Dear colleague,

When formate is oxidised at illuminated n-ZnO, one hole can yield two electrons of photocurrent. The yield depends on light intensity and modulation frequency through two dimensionless groups, and each group has a crossover that you can locate.

\section*{Model and conventions}

The first hole makes an intermediate X, here HCOO$^\bullet$. It then either injects an electron into the conduction band or captures a second hole:
\begin{equation}
\mathrm{HCOO^-}+h^+\to \mathrm{X},\qquad
\mathrm{X}\to \mathrm{CO_2}+\mathrm{H^+}+e^-,\qquad
\mathrm{X}+h^+\to \mathrm{CO_2}+\mathrm{H^+}.
\end{equation}
Let $g$ be the hole flux reaching the surface, $p_s$ the hole density there, $d$ the thickness of the layer that stores these holes, and $x$ the areal density of X. With capture velocity $v$, injection rate $k_i$ and second-capture coefficient $k_p$,
\begin{equation}
d\,\dot p_s=g-vp_s-k_pp_sx,\qquad
\dot x=vp_s-k_ix-k_pp_sx .
\end{equation}
The premises are constant formate concentration, no recombination, full collection of injected electrons, no reaction of X with itself, and $x$ far below the density of surface sites. The multiplication $Q$ is the number of electrons in the outer circuit per hole reaching the surface, so $Q=1+k_ix/g$.

In the steady state $x=vp_s/(k_i+k_pp_s)$ and $g=vp_s+k_pp_sx$. Hence
\begin{equation}
Q=1+\frac{k_i}{k_i+2k_pp_s}.
\end{equation}
The factor 2 arises because second capture both removes X and consumes a hole that $Q$ must count.

\section*{Dimensional analysis}

The six quantities $g,v,k_p,k_i,d,\omega$ contain length and time, which leaves four dimensionless groups. Set $p_s=(k_i/k_p)u$, $x=(v/k_p)\xi$ and $\tau=k_it$. The balances become
\begin{equation}
\varepsilon\frac{du}{d\tau}=\gamma-u(1+\xi),\qquad
\frac{d\xi}{d\tau}=u(1-\xi)-\xi,
\end{equation}
\begin{equation}
\gamma=\frac{g}{g_0},\qquad g_0=\frac{vk_i}{k_p},\qquad
\Omega=\frac{\omega}{k_i},\qquad \varepsilon=\frac{k_id}{v}.
\end{equation}
The fourth group, $k_p/(vd^2)$, has dropped out. For a modulation at $\Omega$, hole storage adds $i\varepsilon\Omega$ to a coefficient $1+\xi\ge1$. I therefore take $\varepsilon\Omega\ll1$ and omit storage. The steady yield then depends on $\gamma$ alone: raising $g$ or $k_p$ acts like lowering $v$ or $k_i$.

\section*{Intensity: two regimes}

The steady state has $\xi=u/(1+u)$ and $\gamma=u(1+2u)/(1+u)$. Solving for $u$ and using $Q=2u/\gamma$ gives
\begin{equation}
Q=\frac{\gamma-1+\sqrt{\gamma^2+6\gamma+1}}{2\gamma}.
\end{equation}
Expanding the root at either end gives
\begin{equation}
Q=2-2\gamma+\dots\quad(\gamma\ll1),\qquad
Q=1+\frac1\gamma-\frac{2}{\gamma^2}+\dots\quad(\gamma\gg1).
\end{equation}
The midpoint $Q=3/2$ requires $u=1/2$, hence $\gamma=2/3$. If $v$ is proportional to formate concentration while $k_i$ and $k_p$ stay fixed, the crossover flux rises in the same proportion.

\section*{Frequency at any intensity}

Modulate $g$ weakly as $e^{+i\omega t}$ about a steady level, and let $\Phi$ be the ratio of the modulated photocurrent to the modulated hole current. This is the IMPS response. Linearising the two balances gives
\begin{equation}
(1+\xi)\,\delta u+u\,\delta\xi=\delta\gamma,\qquad
(1+u+i\Omega)\,\delta\xi=(1-\xi)\,\delta u .
\end{equation}
Since $\Phi=1+\delta\xi/\delta\gamma$, elimination of $\delta u$ yields
\begin{equation}
\Phi=1+\frac{1}{1+4u+2u^2+i\Omega(1+2u)} .
\end{equation}
In the complex plane this is a semicircle below the real axis, ending at 1 for high frequency. Its lowest point lies at
\begin{equation}
\omega_a=k_i\,\frac{1+4u+2u^2}{1+2u}
\simeq
k_i(1+2\gamma)\ \ (\gamma\ll1),\qquad
k_i\left(\frac{\gamma}{2}+2\right)\ \ (\gamma\gg1).
\end{equation}
In weak light the apex gives $k_i$. In strong light its leading term is $gk_p/(2v)$, from which $k_i$ has cancelled. The two leading terms meet at $\gamma=2$.

The low-frequency end of the semicircle is the slope $d(\gamma Q)/d\gamma$, which differs from $Q$:
\begin{equation}
\Phi(0)=2-4\gamma+\dots\quad(\gamma\ll1),\qquad
\Phi(0)=1+\frac{2}{\gamma^2}+\dots\quad(\gamma\gg1).
\end{equation}
It passes $3/2$ at $\gamma=4\sqrt6/3-3$, a lower flux than for $Q$. A dc measurement and an IMPS measurement on the same electrode thus give different crossover fluxes.

The plot below shows the dc yield $Q$ and the low-frequency IMPS limit $\Phi(0)$ against $\gamma$, with hole storage omitted. Both fall from 2 towards 1 as the light grows stronger, but $\Phi(0)$ falls earlier: it crosses $3/2$ at $\gamma=$ 0.266, whereas $Q$ does so at $\gamma=2/3$.

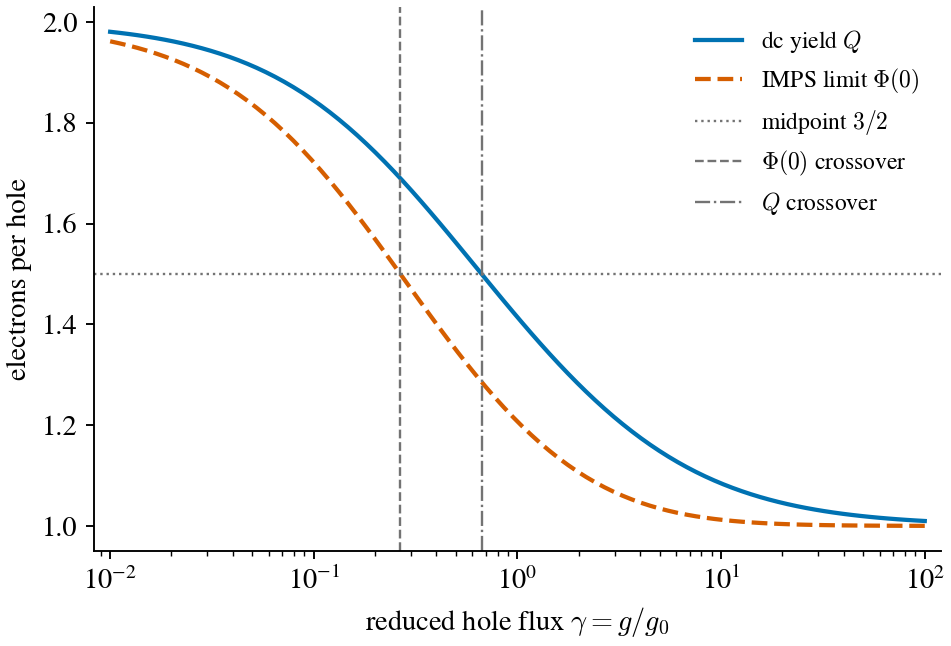

At fixed intensity the two frequency limits are
\begin{equation}
\Phi=\Phi(0)-i\Omega\,\frac{1+2u}{(1+4u+2u^2)^2}+\dots\quad(\Omega\to0),
\end{equation}
\begin{equation}
\Phi=1-\frac{i k_i(Q-1)}{\omega}+\dots\quad(\omega\to\infty,\ \varepsilon\Omega\ll1).
\end{equation}
The high-frequency tail, divided by the dc excess $Q-1$, therefore returns $k_i$ at any light level within the model.

\section*{Numbers for a model n-ZnO electrode}

I assume $k_i=$ 10³ s$^{-1}$, $v=$ 10³ cm\,s$^{-1}$, $k_p=$ 10⁻⁹ cm$^3$\,s$^{-1}$ and $d=$ 10 nm. The results below belong to this model. The flux scale is $g_0=$ 1.00 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. The midpoint of $Q$ lies at 6.67 × 10¹⁴ cm$^{-2}$\,s$^{-1}$, and that of $\Phi(0)$ at 2.66 × 10¹⁴ cm$^{-2}$\,s$^{-1}$.

\begin{center}
\begin{tabular}{lllll}
$g$ (cm$^{-2}$\,s$^{-1}$) & $\gamma$ & $Q-1$ & $\Phi(0)-1$ & $\omega_a/2\pi$ (Hz)\\
\hline
10¹³ & 0.0100 & 0.981 & 0.962 & 162\\
10¹⁵ & 1 & 0.414 & 0.207 & 318\\
10¹⁷ & 100 & 0.00981 & 1.89 × 10⁻⁴ & 8270
\end{tabular}
\end{center}

Two premises can be checked. The basal plane of wurtzite ZnO has one formula unit per area $\sqrt3a^2/2$. With $a=$ 3.25 \AA\ (compiled value, arXiv:1206.3780) this is 1.09 × 10¹⁵ cm$^{-2}$. Because $\xi<1$, the density of X stays below $v/k_p$, which is a fraction 9.15 × 10⁻⁴ of these sites. Storage is measured by $\varepsilon\Omega$, which at the apex for the strongest light is 5.20 × 10⁻⁵.

\section*{Several injections: silicon}

Consider an n-Si surface atom that leaves in the four-valent state. One hole starts the sequence, and three injections with rates $\kappa_1,\kappa_2,\kappa_3$ complete it. Let the light be so weak that each intermediate injects before another hole arrives. The modulated densities obey $(\kappa_1+i\omega)\tilde x_1=\tilde g$ and $(\kappa_m+i\omega)\tilde x_m=\kappa_{m-1}\tilde x_{m-1}$. Adding the injected currents $\kappa_m\tilde x_m$ to $\tilde g$ gives
\begin{equation}
\Phi=1+\sum_{m=1}^{3}\prod_{j=1}^{m}\frac{1}{1+i\omega/\kappa_j},
\end{equation}
with the limits
\begin{equation}
\Phi=4-i\omega\left(\frac3{\kappa_1}+\frac2{\kappa_2}+\frac1{\kappa_3}\right)+\dots\quad(\omega\to0),
\end{equation}
\begin{equation}
\Phi=1-\frac{i\kappa_1}{\omega}+\frac{\kappa_1(\kappa_1-\kappa_2)}{\omega^2}+\dots\quad(\omega\to\infty).
\end{equation}
If $\kappa_3\ll\kappa_2\ll\kappa_1$, the terms are lost one at a time and $\Phi$ steps through 4, 3, 2 and 1. If $\kappa_1$ is by far the smallest, all three are lost together near $\omega=\kappa_1$. For $\kappa_2>\kappa_1$ the real part approaches 1 from below.

Now let the divalent atom left by the first injection also react chemically at rate $k_H$, evolving hydrogen and reaching the four-valent state without further injection. The second balance acquires $\kappa_2+k_H+i\omega$ on its left side, and at zero frequency
\begin{equation}
Q=2+\frac{2\kappa_2}{\kappa_2+k_H}.
\end{equation}
This is $4-2k_H/\kappa_2$ to first order for a slow chemical step and $2+2\kappa_2/k_H$ for a fast one. The crossover, $Q=3$, lies at $k_H=\kappa_2$.

\section*{What to measure}

For the ZnO electrode, take the IMPS apex in weak light to obtain $k_i$, and then the flux $g_{1/2}$ at which the dc yield reaches $3/2$. The model gives
\begin{equation}
\frac{v}{k_p}=\frac{3g_{1/2}}{2k_i}.
\end{equation}
With this ratio known, the strong-light apex at $gk_p/(2v)$ has no free parameter left and tests the competition between injection and second capture.